SPLITTING ERRORS: COMMENTS IN THE MARGIN

1. Beside the statement of the result

A and B are complex d × d matrices with finite d, [X,Y] = XY − YX, and ‖X‖ is the largest singular value of X. A unitary factor leaves this norm unchanged. O(hᵏ) denotes a matrix whose norm is at most K|h|ᵏ for all sufficiently small |h|, with K depending on A and B but not on h.

Two claims are to be proved.

(Bound) If A and B are Hermitian, t > 0 and n is a positive integer, then
‖exp(−it(A+B)) − (exp(−itA/n) exp(−itB/n))ⁿ‖ ≤ t²‖[A,B]‖/(2n).

(Exponent) For any A and B and small real h,
exp(hA/2) exp(hB) exp(hA/2) = exp(Ω(h)), where
Ω(h) = h(A+B) + h³( [B,[B,A]]/12 − [A,[A,B]]/24 ) + O(h⁵).

The first product is the Lie-Trotter splitting, the second the symmetric Strang splitting. Below, H = A+B, c = ‖[A,B]‖ and τ = t/n. The Strang product is called P(h).

ROUTE I: DIFFERENTIATE IN THE STEP

2. Beside "the splitting solves a perturbed equation"

Put U(s) = exp(−isH) and S(s) = exp(−isA) exp(−isB). The product rule gives
S′(s) = −iA S(s) − i exp(−isA) B exp(−isB).
To bring the second term into the form (matrix) × S(s), insert exp(isA) exp(−isA) = 1 after B:
S′(s) = −i( A + exp(−isA) B exp(isA) ) S(s) = −i( H + R(s) ) S(s),
R(s) = exp(−isA) B exp(isA) − B.
Thus S solves the equation of U with an additional generator R(s), which vanishes at s = 0.

3. Beside "the perturbation is of first order in s"

The derivative of exp(−iuA) B exp(iuA) with respect to u is −i exp(−iuA) [A,B] exp(iuA). Integration from 0 to s gives
R(s) = −i ∫₀ˢ exp(−iuA) [A,B] exp(iuA) du.
A is Hermitian, so both exponentials are unitary and the integrand has norm c for every u. Hence ‖R(s)‖ ≤ sc for s ≥ 0. This is an inequality at finite s; no series has been cut off.

4. Beside "hence the error of one step"

Compare the two evolutions through U(s)†S(s), which equals 1 at s = 0. Since the derivative of U(s)† is iU(s)†H, the terms with H cancel:
d/ds ( U(s)†S(s) ) = −i U(s)† R(s) S(s).
Integrate from 0 to τ and multiply from the left by U(τ):
S(τ) − U(τ) = −i U(τ) ∫₀^τ U(s)† R(s) S(s) ds.
All factors except R are unitary, so
‖S(τ) − U(τ)‖ ≤ ∫₀^τ sc ds = τ²c/2.
The factor 1/2 comes from this integral.

5. Beside "errors add over n steps"

For any two matrices,
Sⁿ − Uⁿ = Σ Sᵏ (S − U) Uⁿ⁻¹⁻ᵏ, with k running from 0 to n−1,
because the terms Sᵏ⁺¹Uⁿ⁻¹⁻ᵏ and SᵏUⁿ⁻ᵏ cancel in neighbouring pairs. With S = S(τ) and U = U(τ), the powers are unitary, so each of the n terms has norm at most τ²c/2. Since U(τ)ⁿ = exp(−itH), the total is at most nτ²c/2 = t²c/(2n). This proves the bound.

6. Beside "the exponent of a symmetric product is odd"

P(h) is analytic in h and P(0) = 1, so for small |h| its logarithm Ω(h), given by the logarithm series around 1, is analytic and small. The factors of P(−h) undo those of P(h) in turn:
P(−h)P(h) = exp(−hA/2) exp(−hB) exp(−hA/2) exp(hA/2) exp(hB) exp(hA/2) = 1.
So exp(Ω(−h)) = exp(−Ω(h)). The exponential is one-to-one near the zero matrix, which gives Ω(−h) = −Ω(h). Therefore
Ω(h) = hΩ₁ + h³Ω₃ + O(h⁵).

7. Beside "differentiate the exponential"

Ω(h) and Ω′(h) need not commute, so the derivative of exp(Ω) is not simply Ω′exp(Ω). Let F(s) = (∂ₕ exp(sΩ)) exp(−sΩ). Differentiate with respect to s, writing ∂ₛ exp(sΩ) = exp(sΩ)Ω:
∂ₛF = ( ∂ₕ(exp(sΩ)Ω) − (∂ₕ exp(sΩ))Ω ) exp(−sΩ) = exp(sΩ) Ω′ exp(−sΩ).
Since F(0) = 0, integration over s from 0 to 1 gives
(∂ₕ exp(Ω)) exp(−Ω) = Ω′ + [Ω,Ω′]/2 + [Ω,[Ω,Ω′]]/6 + …
The integrand was expanded with exp(sX) Y exp(−sX) = Y + s[X,Y] + s²[X,[X,Y]]/2 + …, which is the Taylor series in s.

For the odd Ω of comment 6, [Ω,Ω′] = 3h³[Ω₁,Ω₃] + h³[Ω₃,Ω₁] + O(h⁵) = O(h³). The longer brackets contain this one and are smaller still. So
P′(h)P(h)⁻¹ = Ω₁ + 3h²Ω₃ + O(h³).

8. Beside "compare the terms in h²"

Direct differentiation of the three factors gives
P′P⁻¹ = A/2 + exp(hA/2) B exp(−hA/2) + ½ exp(hA/2) exp(hB) A exp(−hB) exp(−hA/2).
The second term is
B + (h/2)[A,B] + (h²/8)[A,[A,B]] + O(h³).
In the third, expand the inner conjugation first and the outer one next:
½A + (h/2)[B,A] + (h²/4)[B,[B,A]] + (h²/4)[A,[B,A]] + O(h³).
The terms in h cancel, as the odd exponent demands. With [A,[B,A]] = −[A,[A,B]], the sum is
A + B + h²( [B,[B,A]]/4 − [A,[A,B]]/8 ) + O(h³).
Hence Ω₁ = A+B, and division of the h² coefficient by 3 gives
Ω₃ = [B,[B,A]]/12 − [A,[A,B]]/24.
This proves the exponent.

ROUTE II: COUNT EXCHANGES AND WORDS

9. Beside "the commutator measures the cost of reordering"

This route to the bound contains no differential equation. Choose a positive integer m, put ε = τ/m, and set
a = exp(−iεA), b = exp(−iεB).
Then exp(−iτA) exp(−iτB) = aᵐbᵐ, and the full splitting is the word (aᵐbᵐ)ⁿ. The target of the reordering is (ab)ᵐⁿ.

One exchange replaces a neighbouring pair ab by ba. If w and w′ are the parts of the word to its left and right, the word changes by −w[a,b]w′. Both parts are unitary, so the change has norm ‖[a,b]‖. The identity matrix drops out of a commutator, so
[a,b] = [a−1, b−1] = −ε²[A,B] + O(ε³).
Thus one exchange costs at most ε²c + Kε³ for all sufficiently large m, with K independent of m.

10. Beside "how many exchanges"

Within aᵐbᵐ, move the first b to the left past m−1 letters a. The result is ab aᵐ⁻¹bᵐ⁻¹. Treat the remaining word aᵐ⁻¹bᵐ⁻¹ in the same way, which takes m−2 exchanges, and continue. The total is
(m−1) + (m−2) + … + 0 = m(m−1)/2.
The n blocks therefore need nm(m−1)/2 exchanges, and the triangle inequality gives
‖(aᵐbᵐ)ⁿ − (ab)ᵐⁿ‖ ≤ (nm(m−1)/2)( τ²c/m² + Kτ³/m³ ).
As m → ∞ the right side tends to nτ²c/2 = t²c/(2n). Here the factor 1/2 comes from the count: about half of the m² pairs in a block have to change their order.

11. Beside "the finely mixed word is the exact evolution"

It remains to show that (ab)ᵐⁿ tends to exp(−itH). Both ab and exp(−iεH) equal 1 − iεH + O(ε²), so they differ by at most K′ε², with K′ independent of m. Replace the mn factors ab by exp(−iεH) one at a time. All other factors are unitary, so the total change is at most
mn K′ε² = K′t²/(mn),
which tends to 0 as m → ∞. The splitting (aᵐbᵐ)ⁿ itself does not depend on m. The limit of the inequality in comment 10 is therefore the bound.

12. Beside "collect the terms of third order"

For the exponent, treat A and B as letters that do not commute. In P(h), the terms of degree k carry hᵏ. The coefficient of a word AⁱBʲAˡ is found by summing (1/2)ⁱ⁺ˡ/(i! j! l!) over every way in which the three exponentials produce that word.

In degree 2, the words AA, AB, BA and BB each have coefficient 1/2. Their sum is (A+B)²/2, which is the degree-2 term of exp(h(A+B)). So Ω has no h² term.

In degree 3, the term of exp(h(A+B) + h³Ω₃) is (A+B)³/6 + Ω₃, and (A+B)³/6 gives each of the eight words the coefficient 1/6. Subtraction leaves the coefficients of Ω₃:

word: in P(h), minus 1/6, in Ω₃
AAA: 1/6 − 1/6 = 0
AAB: 1/8 − 1/6 = −1/24
ABA: 1/4 − 1/6 = 1/12
BAA: 1/8 − 1/6 = −1/24
ABB: 1/4 − 1/6 = 1/12
BAB: 0 − 1/6 = −1/6
BBA: 1/4 − 1/6 = 1/12
BBB: 1/6 − 1/6 = 0

Since [A,[A,B]] = AAB − 2ABA + BAA and [B,[B,A]] = BBA − 2BAB + ABB, these rows add up to
Ω₃ = [B,[B,A]]/12 − [A,[A,B]]/24.

13. Beside "the next term has degree 5"

The Baker-Campbell-Hausdorff theorem, applied twice, states that each degree of log P is a combination of nested commutators of A and B. Let ρ reverse the order of letters in every word. Then ρ([X,Y]) = −[ρ(X),ρ(Y)], so a nested commutator with k letters is multiplied by (−1)ᵏ⁻¹. On the other hand, P reads the same in both directions, and so does every power of P−1. Hence ρ(log P) = log P. For even k the degree-k term equals its own negative and vanishes. In particular there is no h⁴ term. For matrices and small |h|, the logarithm series converges and the same coefficients apply, which completes the second proof.

THE RESULT AT WORK: A HARMONIC MODEL OF THE N₂ STRETCH

14. Beside "velocity Verlet is a Strang splitting"

Take a classical harmonic bond with energy E = p²/(2μ) + kx²/2, where x is the stretch and p its momentum. The atomic mass is 14.007 amu, so μ is half of that. The force constant k = 2300 N/m is an assumed parameter, and the numbers below belong to this model. They give ω = √(k/μ) = 4.45 × 10¹⁴ s⁻¹ and a period of 14.1 fs.

In the variables z₁ = x√k and z₂ = p/√μ, the energy is (z₁² + z₂²)/2 and the motion is z₁′ = ωz₂, z₂′ = −ωz₁. Write matrices by rows. The kick is A = ωα with α = [0, 0; −1, 0], and the drift is B = ωβ with β = [0, 1; 0, 0]. A half kick, a full drift and a half kick make up one velocity Verlet step, which is P(h). The exponent formula applies because it holds for any matrices. The bound is not used here, since A is not i times a Hermitian matrix.

15. Beside "the integrator conserves a shadow Hamiltonian"

Multiplication gives [α,[α,β]] = 2α and [β,[β,α]] = 2β. With θ = ωh,
Ω(h) = θ( (1 + θ²/6)β + (1 − θ²/12)α ) + O(θ⁵).
This is the motion over a time h generated by the shadow Hamiltonian
E* = (1 + θ²/6) p²/(2μ) + (1 − θ²/12) kx²/2 + O(θ⁴).

The closed form checks both coefficients. Because α² = β² = 0, the step matrix is
P = [1 − θ²/2, θ; −θ(1 − θ²/4), 1 − θ²/2].
For 0 < θ < 2, set φ = 2 arcsin(θ/2), so that cos φ = 1 − θ²/2 and sin φ = θ√(1 − θ²/4). A matrix L with L² = −φ²·1 satisfies exp(L) = cos φ + (sin φ/φ)L. Solving P = exp(L) for L gives the full coefficients
kinetic: φ/(θ√(1 − θ²/4)), potential: φ√(1 − θ²/4)/θ.
Their expansions begin with 1 + θ²/6 and 1 − θ²/12.

For a step h = 0.5 fs, θ = 0.222:
kinetic coefficient: 1.00824 from the exponent formula, 1.00832 in closed form;
potential coefficient: 0.995880 from the exponent formula, 0.995859 in closed form.
The numerical frequency is φ/h, above ω by the fraction 0.207 percent; the leading term θ²/24 gives 0.206 percent.

Compared with the closed form, the exponent formula puts the kinetic coefficient too low and the potential coefficient too high, and both gaps widen as the step grows. The two coefficients of E* are plotted against h for the model bond, with the atomic mass fixed at 14.007 amu and k at 2300 N/m. At short steps the curves of each pair merge, and at long steps the kinetic pair separates more strongly than the potential pair.

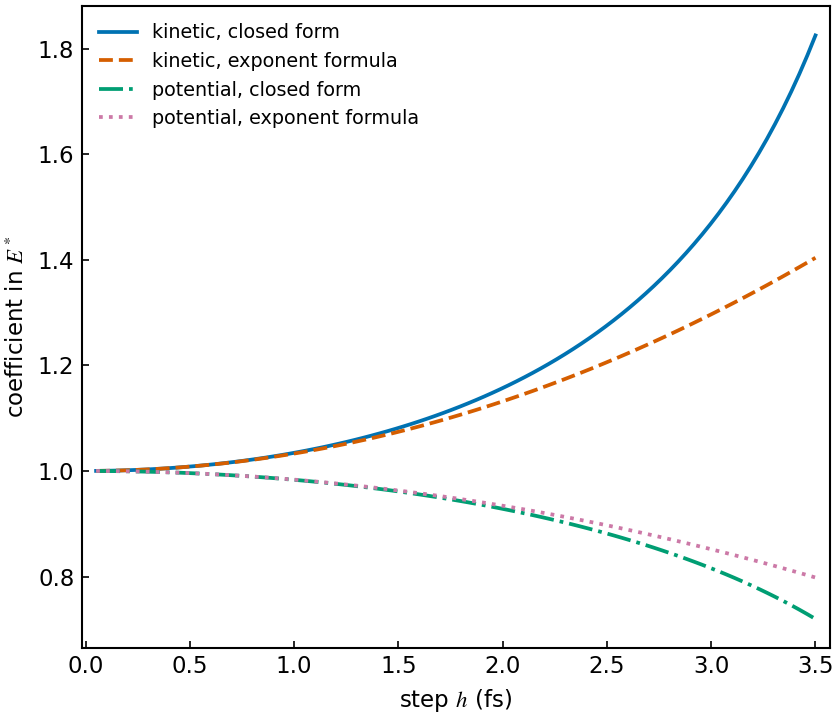

16. Beside "the energy error does not grow"

The ratio of the two closed coefficients is 1 − θ²/4, so every step conserves (1 − θ²/4)z₁² + z₂². Start at rest with z₁ = z₀ and energy E₀ = z₀²/2. Then z₁² ≤ z₀² at every later step, and
E = E₀(1 − θ²/4) + (θ²/8)z₁².
Therefore E stays between (1 − θ²/4)E₀ and E₀ for any number of steps. In the model the width of this band is 1.24 percent of E₀.

17. Beside "the bound, on Hermitian matrices"

For the quantum oscillator, restrict the kinetic and potential energies, divided by ħω, to the four lowest levels j = 0 to 3. Both matrices have diagonal entries (2j+1)/4. Between levels j and j+2, the kinetic matrix A has the entry −√((j+1)(j+2))/4 and the potential matrix B the same entry with a plus sign. Time is measured in units of 1/ω. The commutator couples levels 0 and 2 with strength √2/2 and levels 1 and 3 with strength √6/2, so c = √6/2.

For t = 1 and n = 4, the bound is 0.153, and the computed error is 0.129.

The factor 1/2 cannot be lowered. To second order, S(τ) − U(τ) = −τ²AB + τ²(AB+BA)/2 = −τ²[A,B]/2, so the one-step error divided by τ²c tends to 1/2 as τ → 0 whenever c > 0. At τ = 0.001 the four-level matrices give 0.500.

18. Beside "under which assumptions": what each route assumes

Route I, bound: A and B are finite Hermitian matrices. Their exponentials are differentiable and unitary. The estimate holds at each finite step, and the norms of A and B do not enter it.

Route I, exponent: A and B are any finite matrices, and |h| is small enough for an analytic logarithm near 1. The absence of even powers follows from P(−h)P(h) = 1.

Route II, bound: A and B are finite Hermitian matrices. The exponentials are unitary and have power series with bounded remainders. The constants K and K′ may depend on the norms of A and B, but they disappear in the limit m → ∞.

Route II, exponent: A and B are any finite matrices, and |h| is small enough for the logarithm series to converge. The third-order term needs the comparison of words alone. The absence of the h⁴ term uses the Baker-Campbell-Hausdorff theorem and the reversal symmetry.